# Counting the dipole-active modes of an adsorbed fragment

## 1. Premises

1. A single fragment of $N$ atoms sits on a rigid metal that fills $z<0$. The outward normal is $\hat z$. Atom $a$ has mass $m_a$ and displacement $\mathbf u_a$ from equilibrium.
2. The potential is harmonic about a stable minimum, so all $3N$ frequencies are positive. The translations and rotations of the free fragment have become vibrations against the surface, and none is subtracted from the count.
3. The **site group** $G$, of order $|G|$, consists of the point operations that map the substrate and the equilibrium fragment together onto themselves. Each atom goes to an atom of the same element and mass.
4. For the light, the metal is a flat perfect conductor. We take the limit of a wavelength long compared with the size and height of the fragment.
5. The light couples through $-\boldsymbol\mu\cdot\boldsymbol{\mathcal E}$, in first order, starting from the vibrational ground state. The dipole $\boldsymbol\mu$ includes the charge induced in the metal and is linear in the displacements.

A mode is called **active** if symmetry allows its fundamental $0\to1$ to absorb. We seek the number $n$ of active modes.

## 2. The field at the surface

Take a plane wave of amplitude $\mathcal E_0$ and wave vector of length $\kappa$, incident in the $xz$ plane at an angle $\alpha$ to the normal. The tangential field must vanish at $z=0$, which fixes the reflected wave. Drop the common factor $e^{i(\kappa x\sin\alpha-\omega t)}$.

For p polarisation the incident and reflected waves add to

$$\boldsymbol{\mathcal E}=\mathcal E_0(\cos\alpha,0,\sin\alpha)\,e^{-i\kappa z\cos\alpha}+\mathcal E_0(-\cos\alpha,0,\sin\alpha)\,e^{i\kappa z\cos\alpha},$$

so that

$$\mathcal E_x=-2i\mathcal E_0\cos\alpha\,\sin(\kappa z\cos\alpha),\qquad \mathcal E_z=2\mathcal E_0\sin\alpha\,\cos(\kappa z\cos\alpha).$$

For s polarisation the same condition gives $\mathcal E_y=-2i\mathcal E_0\sin(\kappa z\cos\alpha)$.

By premise 4, $\kappa z\to0$ at the fragment. Both tangential components vanish, and $\mathcal E_z\to2\mathcal E_0\sin\alpha$. The perturbation is

$$H'=-\mu_z\,\mathcal E_z\cos\omega t. \tag{1}$$

This is the surface selection rule: a mode absorbs through the change it makes in the normal component of the dipole.

## 3. Strength of a mode

Collect the mass-weighted displacements $\boldsymbol\xi_a=\sqrt{m_a}\,\mathbf u_a$ in one vector $\xi$ with $3N$ components. By premises 2 and 5,

$$V=\tfrac12\,\xi^{T}D\,\xi,\qquad \mu_z=\mu_z^{0}+b^{T}\xi. \tag{2}$$

Here $D$ is the real symmetric mass-weighted Hessian and $b$ is the gradient of $\mu_z$.

Choose orthonormal eigenvectors, $Dv_j=\omega_j^2v_j$, and expand $\xi=\sum_jQ_jv_j$. The Hamiltonian separates into oscillators of unit mass, for which $\langle1|Q_j|0\rangle=\sqrt{\hbar/2\omega_j}$. Hence

$$\langle1_j|\mu_z|0\rangle=\sqrt{\frac{\hbar}{2\omega_j}}\;b^{T}v_j.$$

An operator linear in the $Q_j$ changes one quantum number by one. Overtones and combinations therefore do not absorb under these premises.

Fermi's golden rule applied to (1) gives the transition rate

$$w_j=\frac{\pi\mathcal E_z^2}{2\hbar^2}\,|\langle1_j|\mu_z|0\rangle|^2\,\delta(\omega-\omega_j).$$

Multiply by $\hbar\omega_j$ and integrate over $\omega$ to get the integrated absorbed power:

$$\int\hbar\omega_jw_j\,d\omega=\frac{\pi}{4}\,\mathcal E_z^2S_j,\qquad S_j=(b^{T}v_j)^2. \tag{3}$$

The $v_j$ are complete, so the strengths obey the sum rule

$$\sum_jS_j=b^{T}b. \tag{4}$$

It remains to find how many of the projections $b^Tv_j$ symmetry allows to be nonzero.

## 4. Action of the site group

**Form of the operations.** Each $R$ in $G$ keeps the metal on its own side of the surface, so $R\hat z=\hat z$. As an orthogonal $3\times3$ matrix, $R$ is then either a rotation about the normal or a reflection in a plane containing the normal.

**Displacement representation.** Let $R$ carry the site of atom $a$ to that of atom $R(a)$. It moves the displacement to the new site and turns it:

$$[\Gamma(R)\,\xi]_{R(a)}=R\,\boldsymbol\xi_a. \tag{5}$$

The mass weights cancel because $m_{R(a)}=m_a$. The $3N\times3N$ matrix $\Gamma(R)$ permutes orthogonal blocks and is therefore orthogonal. Applying (5) twice gives $\Gamma(R')\Gamma(R)=\Gamma(R'R)$.

**Invariance of the energy.** Configurations related by $R$ have the same energy, so $V(\Gamma\xi)=V(\xi)$ for every $\xi$. By (2), $\Gamma^TD\,\Gamma=D$, or

$$D\,\Gamma(R)=\Gamma(R)\,D. \tag{6}$$

**Invariance of the normal dipole.** The dipole is a vector: $\boldsymbol\mu(\Gamma\xi)=R\,\boldsymbol\mu(\xi)$. Since $R$ leaves $z$ components unchanged, $b^T\Gamma\xi=b^T\xi$ for every $\xi$. Thus $\Gamma^Tb=b$, and multiplication by $\Gamma$ gives

$$\Gamma(R)\,b=b. \tag{7}$$

## 5. The counting formula

Define the group average

$$P=\frac1{|G|}\sum_{R\in G}\Gamma(R).$$

**Step 1: $P$ is an orthogonal projector.** For fixed $R'$, the product $R'R$ runs once through $G$ as $R$ does. Hence $\Gamma(R')P=P$, and averaging over $R'$ gives $P^2=P$. Also $\Gamma(R)^T=\Gamma(R^{-1})$, and the inverses run once through $G$, so $P^T=P$. The eigenvalues of $P$ are 0 and 1.

**Step 2: its range is the totally symmetric subspace.** By $\Gamma(R')P=P$, every vector $P\xi$ is unchanged by all operations. Conversely, a vector unchanged by all operations equals its own average. In particular (7) gives $Pb=b$.

**Step 3: the modes can be sorted by $P$.** Averaging (6) gives $DP=PD$. Commuting real symmetric matrices have a common orthonormal eigenbasis. Choose the modes so that

$$Pv_j=p_jv_j,\qquad p_j=0\ \text{or}\ 1.$$

**Step 4: modes with $p_j=0$ are dark.** Using $Pb=b$ and $P^T=P$,

$$b^Tv_j=(Pb)^Tv_j=b^TPv_j=p_j\,b^Tv_j.$$

For $p_j=0$ this gives $S_j=0$.

**Step 5: symmetry forces no further zero.** Any linear combination of the modes with $p_j=1$ satisfies (7) and is an admissible $b$. A combination with all coefficients nonzero gives each of these modes a nonzero strength. The active modes are therefore those with $p_j=1$.

**Step 6: count them.** The number of unit eigenvalues of a projector is its trace. With the character $\chi(R)=\operatorname{tr}\Gamma(R)$,

$$\boxed{\,n=\operatorname{tr}P=\frac1{|G|}\sum_{R\in G}\chi(R)\,} \tag{8}$$

Under premises 1–5 the spectrum has at most $n$ lines. It has $n$ lines when the active frequencies are distinct and no active $v_j$ happens to be orthogonal to $b$.

## 6. Evaluating the character

By (5), an atom moved to another site contributes an off-diagonal block to $\Gamma(R)$ and nothing to the trace. An atom left in place contributes the diagonal block $R$. If $N_R$ atoms stay in place, then $\chi(R)=N_R\operatorname{tr}R$.

A rotation by $\varphi$ has diagonal elements $\cos\varphi,\cos\varphi,1$. A reflection has eigenvalues $1,-1,1$. Therefore

$$\chi(\mathrm{id})=3N,\qquad \chi(C_\varphi)=N_R\,(1+2\cos\varphi),\qquad \chi(\sigma)=N_R. \tag{9}$$

**A second count.** Divide the atoms into sets of symmetry-equivalent ones. In a totally symmetric displacement, the motion of one atom fixes that of its whole set through (5). That one motion must be unchanged by the operations that leave the atom in place, and is otherwise free. Each set therefore contributes to $n$:

- 1 if its atom lies on a rotation axis (motion along $z$);
- 2 if its atoms lie in mirror planes but on no axis (motion within the plane);
- 3 if its atoms lie on no symmetry element.

**Lowering the symmetry.** A vector unchanged by $G$ is unchanged by any subgroup of $G$. Passing to a subgroup therefore cannot decrease $n$.

## 7. Ethylidyne on Pt(111)

Ethylidyne, $\mathrm{CCH_3}$, has $N=5$ and 15 modes. Label the carbon bound to the metal 1, the methyl carbon 2, and the hydrogens 3, 4 and 5.

**Upright.** Assume the C–C axis stands along the normal above a threefold hollow of the fcc (111) surface, with one hydrogen in each mirror plane. Then $G=C_{3v}$ and $|G|=6$. The table lists the ingredients of (9), followed by the irreducible characters of the group.

| | id | $2C_3$ | $3\sigma_v$ |
|---|---|---|---|
| $N_R$ | 5 | 2 | 3 |
| $\operatorname{tr}R$ | 3 | 0 | 1 |
| $\chi$ | 15 | 0 | 3 |
| $A_1$ | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | −1 |
| $E$ | 2 | −1 | 0 |

Equation (8) gives

$$n=\tfrac16\,(15+2\cdot0+3\cdot3)=4.$$

The second count agrees: 1 for each carbon and 2 for the set of hydrogens.

By the orthogonality theorem for characters, a species with real character $\chi_i$ occurs $|G|^{-1}\sum_R\chi_i(R)\chi(R)$ times. This is $(15-9)/6=1$ for $A_2$ and $30/6=5$ for $E$, so

$$\Gamma=4A_1+A_2+5E.$$

The four $A_1$ modes are active. They are mixtures of the metal–carbon stretch, the C–C stretch, the symmetric methyl deformation and the symmetric C–H stretch. The methyl torsion is unchanged by the rotations and reversed by the mirrors, so it is the dark $A_2$ mode. The five $E$ pairs are dark as well.

**Tilted within a mirror plane.** The group drops to $C_s=\{\mathrm{id},\sigma\}$. Both carbons and one hydrogen stay in the plane, so $\chi(\sigma)=3$ and

$$n=\tfrac12\,(15+3)=9,\qquad \Gamma=9\,A'+6\,A''.$$

Here $A'$ is even and $A''$ is odd under $\sigma$. The mirror column of the table gives $A_1\to A'$, $A_2\to A''$ and $E\to A'+A''$. One member of each $E$ pair becomes active, so $9=4+5$.

**Other geometries.** Twisting the upright methyl group out of the mirror planes leaves $C_3$, with $n=(15+0+0)/3=5$. With no symmetry left, $n=15$.

## 8. Numerical illustration

We compare these counts with a direct diagonalisation for a model of ethylidyne on Pt(111). All lengths, angles, force constants and charges below are assumed, and the resulting frequencies and strengths are the model's. The given masses are $m_{\mathrm C}$ = 12 amu and $m_{\mathrm H}$ = 1.008 amu.

**Geometry.** Take $r_{\mathrm{CC}}$ = 1.5 Å and $r_{\mathrm{CH}}$ = 1.1 Å. The angles at atom 2 are tetrahedral: $\cos\theta=-1/3$ and $s=\sin\theta=2\sqrt2/3$. For the upright fragment the unit vectors from atom 2 to its neighbours are

$$\mathbf e_1=-\hat z,\qquad \mathbf e_a=(s\cos\varphi_a,\ s\sin\varphi_a,\ \tfrac13),\qquad \varphi_{3,4,5}=0,\ \tfrac{2\pi}3,\ -\tfrac{2\pi}3.$$

For the tilted fragment, turn all four vectors about $y$ by 20°, so that the methyl group leans toward $+x$. Take the result as the new equilibrium, with the same force constants.

**Bond and angle changes.** Let $\mathbf d_a=\mathbf u_a-\mathbf u_2$, and let $r_a$ be the length of the bond from atom 2 to atom $a$. To first order, $\delta r_a=\mathbf e_a\cdot\mathbf d_a$ and $\delta\mathbf e_a=(\mathbf d_a-\mathbf e_a\,\delta r_a)/r_a$. Differentiating $\cos\theta_{ab}=\mathbf e_a\cdot\mathbf e_b$ then gives

$$\delta\theta_{ab}=\frac{(\mathbf e_a\cos\theta-\mathbf e_b)\cdot\mathbf d_a}{r_a\,s}+\frac{(\mathbf e_b\cos\theta-\mathbf e_a)\cdot\mathbf d_b}{r_b\,s}.$$

**Potential.** With the angle sum running over the six angles at atom 2,

$$V=\frac12\left[k_{\mathrm{CC}}\,\delta r_1^2+k_{\mathrm{CH}}\sum_{a=3}^5\delta r_a^2+k_\theta\sum_{a<b}\delta\theta_{ab}^2+k_1|\mathbf u_1|^2+k_t\sum_{a=2}^5(u_{ax}^2+u_{ay}^2)\right]. \tag{10}$$

The assumed internal constants are $k_{\mathrm{CC}}$ = 450 N/m, $k_{\mathrm{CH}}$ = 500 N/m and $k_\theta$ = 3 eV per square radian. The spring $k_1$ = 300 N/m anchors atom 1 to the metal. The lateral springs $k_t$ = 5 N/m resist tilt and torsion.

**Dipole.** Take $\delta\mu_z=\sum_aq_au_{az}$ with effective charges $q_1$ = −0.2 $e$, $q_2$ = −0.1 $e$ and $q_{\mathrm H}$ = 0.1 $e$, where $e$ is the elementary charge. The vector $b$ has $z$ entries $q_a/\sqrt{m_a}$ and no others. In both geometries $b^Tb=\sum_aq_a^2/m_a$ = 0.0339 $e^2$/amu. By (4), mode $j$ carries the fraction $f_j=S_j/b^Tb$ of the total strength.

**The symmetric block.** For the upright fragment the range of $P$ has four coordinates: the vertical displacements $z_1$ and $z_2$ of the carbons, and the common vertical and radial displacements $z_{\mathrm H}$ and $\rho$ of the hydrogens. Put $\zeta=z_{\mathrm H}-z_2$. Each C–H bond changes by $s\rho+\zeta/3$. Each CCH angle changes by $(s\zeta-\rho/3)/r_{\mathrm{CH}}$, and each HCH angle by the opposite amount. Equation (10) becomes

$$V=\frac12\left[k_1z_1^2+k_{\mathrm{CC}}(z_2-z_1)^2+3k_{\mathrm{CH}}\left(s\rho+\frac\zeta3\right)^2+\frac{6k_\theta}{r_{\mathrm{CH}}^2}\left(s\zeta-\frac\rho3\right)^2+3k_t\rho^2\right].$$

The masses for $z_1,z_2,z_{\mathrm H},\rho$ are $m_{\mathrm C},m_{\mathrm C},3m_{\mathrm H},3m_{\mathrm H}$. This $4\times4$ problem gives the wavenumbers $\tilde\nu=\omega/2\pi c$ of the active modes: 387.0, 1093.6, 1403.3 and 2959.5 cm⁻¹.

The upright torsion changes no bond length or angle. It therefore has $\omega^2=k_t/m_{\mathrm H}$, or $\tilde\nu$ = 290.2 cm⁻¹.

**The full problem.** Now diagonalise the $15\times15$ matrix $D$ without using symmetry. For each eigenvector evaluate $f_j$ from (3), and $p_j=|Pv_j|^2$ with the projector of the appropriate group. Each geometry is listed in order of rising wavenumber.

| $j$ | upright $\tilde\nu$ (cm⁻¹) | $p_j$ | $f_j$ (%) | tilted $\tilde\nu$ (cm⁻¹) | $p_j$ | $f_j$ (%) |
|---|---|---|---|---|---|---|
| 1 | 164.5 | 0 | 0 | 154.1 | 1.0 | 1.6966 |
| 2 | 164.5 | 0 | 0 | 165.0 | 0 | 0 |
| 3 | 290.2 | 0 | 0 | 281.1 | 0 | 0 |
| 4 | 387.0 | 1.0 | 1.2130 | 390.3 | 1.0 | 0.9153 |
| 5 | 613.7 | 0 | 0 | 614.9 | 0 | 0 |
| 6 | 613.7 | 0 | 0 | 615.0 | 1.0 | 2.2328 |
| 7 | 898.9 | 0 | 0 | 900.5 | 0 | 0 |
| 8 | 898.9 | 0 | 0 | 903.0 | 1.0 | 0.6277 |
| 9 | 1093.6 | 1.0 | 63.7638 | 1095.4 | 1.0 | 55.8488 |
| 10 | 1387.0 | 0 | 0 | 1381.7 | 1.0 | 3.6379 |
| 11 | 1387.0 | 0 | 0 | 1390.2 | 0 | 0 |
| 12 | 1403.3 | 1.0 | 23.3428 | 1404.5 | 1.0 | 19.7756 |
| 13 | 2959.5 | 1.0 | 11.6805 | 2958.9 | 1.0 | 10.5136 |
| 14 | 3075.4 | 0 | 0 | 3074.1 | 0 | 0 |
| 15 | 3075.4 | 0 | 0 | 3075.8 | 1.0 | 4.7518 |

In both geometries the modes with $p_j=0$ have no strength, and those with $p_j=1$ exhaust the sum rule (4). The upright fragment absorbs in **four** modes, at the wavenumbers of the symmetric block, and the tilted fragment absorbs in **nine**. These are the counts that (8) gives for $C_{3v}$ and $C_s$.

Lowering the symmetry from $C_{3v}$ to $C_s$ makes one member of each $E$ pair active, and the plot follows the strength of these five modes against the tilt, with the force constants and charges held fixed. Each curve is the sum of $f_j$ over one pair, all of it carried by the $A'$ member; the table gives the values at 20°. The count is $9=4+5$ at any nonzero tilt, but the five added lines fade as the fragment approaches the upright position.

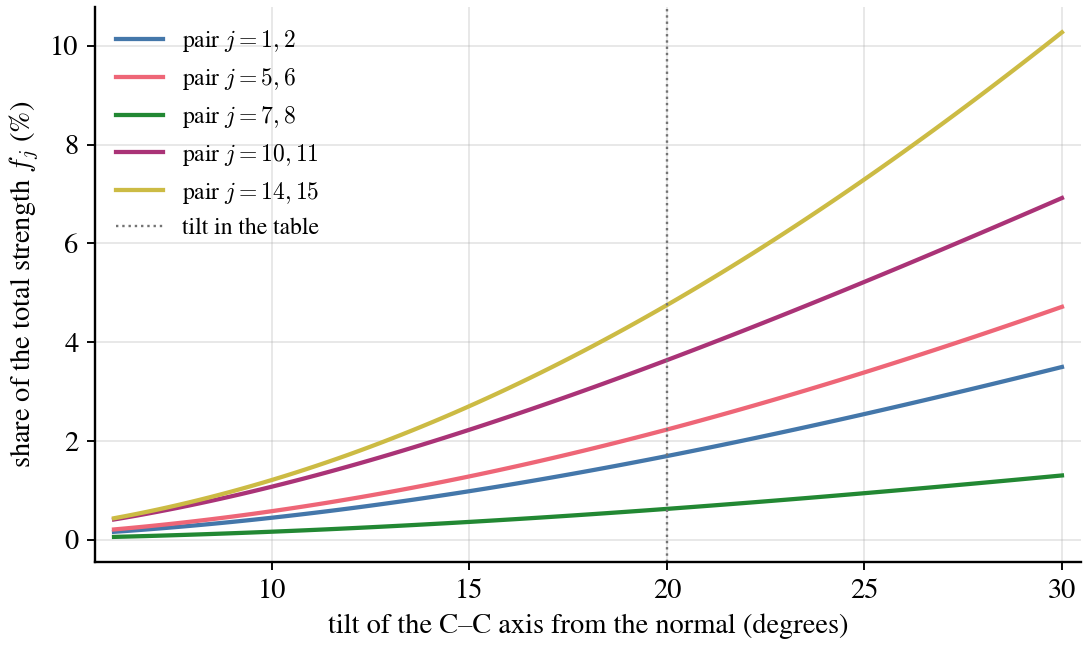

